Image log-slope and the duty-cycle penalty of interleaving

Interleaving builds a grating of pitch p/2 from two gratings of pitch p displaced by p/2. If the final trenches and the lines between them are to be equally wide, each trench must have width w = (p/2)/2 = p/4. Each exposure therefore prints a feature that fills a quarter of its own period, where a single equal line-space grating would fill half. This section derives the cost of that change in normalised image log-slope (NILS).

The example is a KrF exposure of trenches with w = 70 nm at p = 280 nm, with image contrast C = 0.8. The interleaved pitch is 140 nm.

Premises and conventions

The intensity in the resist, in units of its mean over a period, is

I(x) = 1 + C cos(2πx/p), with 0 < C ≤ 1.

The bright maximum lies at x = 0 and the dark minimum at x = p/2. A bright feature of width w has its edges at x = ±w/2. A dark feature of the same width has its edges at x = p/2 ± w/2. The width satisfies 0 < w ≤ p/2, and the abbreviation φ = πw/p is used throughout, so 0 < φ ≤ π/2.

A trench is a bright feature when the exposed resist is removed, and a dark feature when the unexposed resist is removed. The same image serves both cases.

The resist is described by a threshold: an edge forms where the dose D times the intensity equals a fixed value E, so D I(x) = E. The choice of D sets the width. The NILS is defined at the edge as

N = w |d ln I/dx|.

The two exposures are recorded in separate patterning steps. If one linear resist added them at equal dose, the sum would be [1 + C cos(2πx/p)] + [1 − C cos(2πx/p)] = 2, which contains no pattern.

The result to be derived is

bright: N_b = 2π(w/p) C sin(πw/p) / [1 + C cos(πw/p)]
dark: N_d = 2π(w/p) C sin(πw/p) / [1 − C cos(πw/p)].

First derivation: slope and intensity at the edge

The chain rule for the logarithm gives d ln I/dx = (dI/dx)/I, so the slope and the intensity can be evaluated separately. Differentiating the image gives

dI/dx = −(2πC/p) sin(2πx/p).

At the right edge of the bright feature, x = w/2, the argument 2πx/p equals φ. Hence

dI/dx = −(2πC/p) sin φ and I = 1 + C cos φ.

The negative sign says that the intensity falls on leaving the bright feature. Dividing the magnitude of the slope by the intensity and multiplying by w gives

N_b = w (2πC/p) sin φ / (1 + C cos φ) = 2φ C sin φ / (1 + C cos φ).

At the left edge of the dark feature, x = p/2 − w/2, the argument is π − φ. Since sin(π − φ) = sin φ and cos(π − φ) = −cos φ,

dI/dx = −(2πC/p) sin φ and I = 1 − C cos φ.

The slope is the same as before, and the intensity is lower for w < p/2. Therefore

N_d = 2φ C sin φ / (1 − C cos φ).

The image is symmetric about x = 0 and about x = p/2, so the opposite edges give the same magnitudes. Inserting φ = πw/p reproduces the stated result.

Second derivation: harmonics of the logarithm

This route expands ln I in a Fourier series and sums the series of its derivative. Let θ = 2πx/p and take C < 1. Define

r = [1 − √(1 − C²)]/C.

This r is a root of C r² − 2r + C = 0, which is the same as C = 2r/(1 + r²). It is positive. It is also smaller than 1, because (1 − C)² < (1 − C)(1 + C) implies 1 − C < √(1 − C²). Substituting for C factorises the image:

I = (1 + 2r cos θ + r²)/(1 + r²) = (1 + r e^{iθ})(1 + r e^{−iθ})/(1 + r²).

Because r < 1, the series ln(1 + z) = z − z²/2 + z³/3 − … applies to each factor. The two series are complex conjugates, and their sum is

ln I = −ln(1 + r²) + 2 Σ (−1)^{n+1} (rⁿ/n) cos nθ, with n = 1, 2, 3, …

Differentiation term by term gives

d ln I/dθ = 2 Σ (−1)ⁿ rⁿ sin nθ.

The step is allowed because the terms of the new series are bounded by 2rⁿ, whose sum converges, so the convergence is uniform in θ.

At the right edge of the bright feature θ = φ. With |d ln I/dx| = (2π/p)|d ln I/dθ| and w(2π/p) = 2φ,

N_b = 4φ |Σ (−1)^{n+1} rⁿ sin nφ|.

At the left edge of the dark feature θ = π − φ. There sin n(π − φ) = (−1)^{n+1} sin nφ, and the alternating signs cancel:

N_d = 4φ |Σ rⁿ sin nφ|.

Both sums are imaginary parts of geometric series. For the dark feature, let z = r e^{iφ}:

Σ rⁿ sin nφ = Im[z/(1 − z)] = Im[z(1 − z*)]/|1 − z|² = r sin φ/(1 − 2r cos φ + r²).

The last step uses the fact that zz* is real. Dividing numerator and denominator by 1 + r², and using r/(1 + r²) = C/2, turns this into (C/2) sin φ/(1 − C cos φ). Multiplication by 4φ gives

N_d = 2φ C sin φ/(1 − C cos φ).

For the bright feature, replacing r by −r in the same sum and changing the overall sign gives

Σ (−1)^{n+1} rⁿ sin nφ = r sin φ/(1 + 2r cos φ + r²) = (C/2) sin φ/(1 + C cos φ),

and hence

N_b = 2φ C sin φ/(1 + C cos φ).

Both sums are positive for 0 < φ ≤ π/2, so the magnitude signs can be dropped. The two routes agree.

The series also shows where the difference between the tones comes from. Odd harmonics of ln I contribute equally to N_b and N_d, while even harmonics contribute with opposite signs. In the example r = 0.500. The odd harmonics sum to 1.31 and the even ones to 0.739. Their difference is N_b = 0.568, and their sum is N_d = 2.05.

What each route assumes

Both routes assume the sinusoidal image, the stated edge positions and the definition of N. The threshold model is needed to relate dose to width, but it does not enter the differentiation.

The first route requires a differentiable image with non-zero intensity at the edge. Its starting relation, N = w|dI/dx|/I, holds for any such image; the sinusoid enters when the slope and intensity are inserted. The route includes C = 1, because the zero of the image then lies at x = p/2, and a dark feature of non-zero width has no edge there.

The second route requires a periodic image whose logarithm has a convergent harmonic series. For this sinusoid the condition C < 1 ensures r < 1 and justifies the differentiation term by term. The case C = 1 follows by letting C approach 1 in the closed forms, which are continuous there for 0 < φ ≤ π/2. The factorisation is algebraic, so r need not be the amplitude of a physical diffraction order.

The penalty at quarter pitch

The reference is an equal line-space image with the same p and C. Its width is w = p/2, so φ = π/2 and cos φ = 0. Both tones then have N₀ = πC.

At w = p/4, φ = π/4 and sin φ = cos φ = 1/√2. Division by N₀ gives

N_b/N₀ = (1/2)(1/√2)/(1 + C/√2) = 1/(2√2 + 2C)
N_d/N₀ = (1/2)(1/√2)/(1 − C/√2) = 1/(2√2 − 2C).

The factor 1/2 comes from the narrower width used in the normalisation. The factor 1/√2 comes from moving the edge away from the steepest point of the sinusoid. These two losses are common to both tones. The remaining factor comes from the edge intensity: it adds to the loss for a bright feature and offsets part of it, or more than all of it, for a dark one.

For a bright feature, every reduction of w below p/2 lowers N at fixed p and C. As φ decreases from π/2, the product φ sin φ decreases and the denominator 1 + C cos φ increases. For a dark feature at quarter pitch, the ratio N_d/N₀ is below 1 when C < √2 − 1/2 = 0.914 and above 1 when C exceeds that value.

The bright-feature NILS falls steadily as w is reduced from p/2, whereas the dark-feature NILS first rises slightly above N₀ and only then falls. The curves show N_b and N_d against w at fixed p = 280 nm and C = 0.8, with the equal line-space value N₀ and the quarter-pitch width marked.

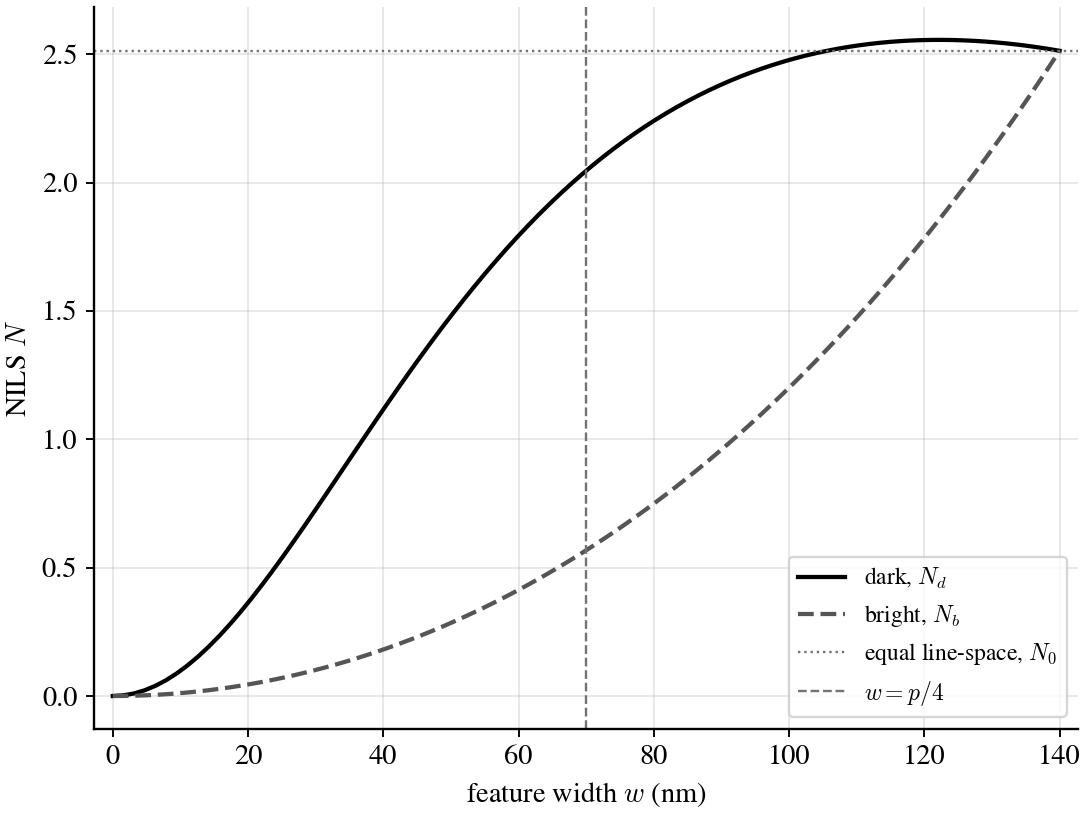

With C = 0.8, the values are:

Equal line-space image, w = 140 nm: N₀ = 2.51.
Bright trench, w = 70 nm: N_b = 0.568, a fraction 0.226 of N₀.
Dark trench, w = 70 nm: N_d = 2.05, a fraction 0.814 of N₀.

Both quarter-pitch trenches are below the equal line-space reference. The dark trench has the larger NILS, by the factor

N_d/N_b = (1 + C cos φ)/(1 − C cos φ) = 3.60.

The price in dose

The threshold condition gives the printing doses D_b = E/(1 + C cos φ) and D_d = E/(1 − C cos φ). Their ratio D_d/D_b is the same expression as N_d/N_b. For equal E, the dark trench therefore needs 3.60 times the dose of the bright one. In units of E the two doses are 2.30 and 0.639.

The NILS measures tolerance to fractional dose errors. Let the width be allowed to vary from (1 − τ)w to (1 + τ)w. The logarithm of the ratio of the largest to the smallest permitted dose is

bright: Λ_b = ln{[1 + C cos((1 − τ)φ)]/[1 + C cos((1 + τ)φ)]}
dark: Λ_d = ln{[1 − C cos((1 + τ)φ)]/[1 − C cos((1 − τ)φ)]}.

Expansion to first order in τ gives Λ = τN for each tone. For τ = 0.1, the full expressions give Λ_b = 0.0568 and Λ_d = 0.204; the first-order values are 0.0568 and 0.205. The dark trench thus tolerates the wider range of fractional dose error.

This advantage does not carry over to an additive intensity error. Suppose a uniform background b, in units of the mean intensity, is added while D stays at the value that prints width w. The new edge satisfies I(x) + b = I_edge, where I_edge is the original edge intensity. To first order its displacement has magnitude

|δx| = b/|dI/dx| = b p/(2πC sin φ).

This is equal for the two tones because their slopes are equal. The bright trench widens and the dark trench narrows. For b = 0.01, each edge moves by 0.788 nm, and each width changes by twice that amount. The better definition of the narrow dark trench is therefore a statement about fractional dose errors: its edge has the same absolute slope as the bright edge, at a lower relative intensity.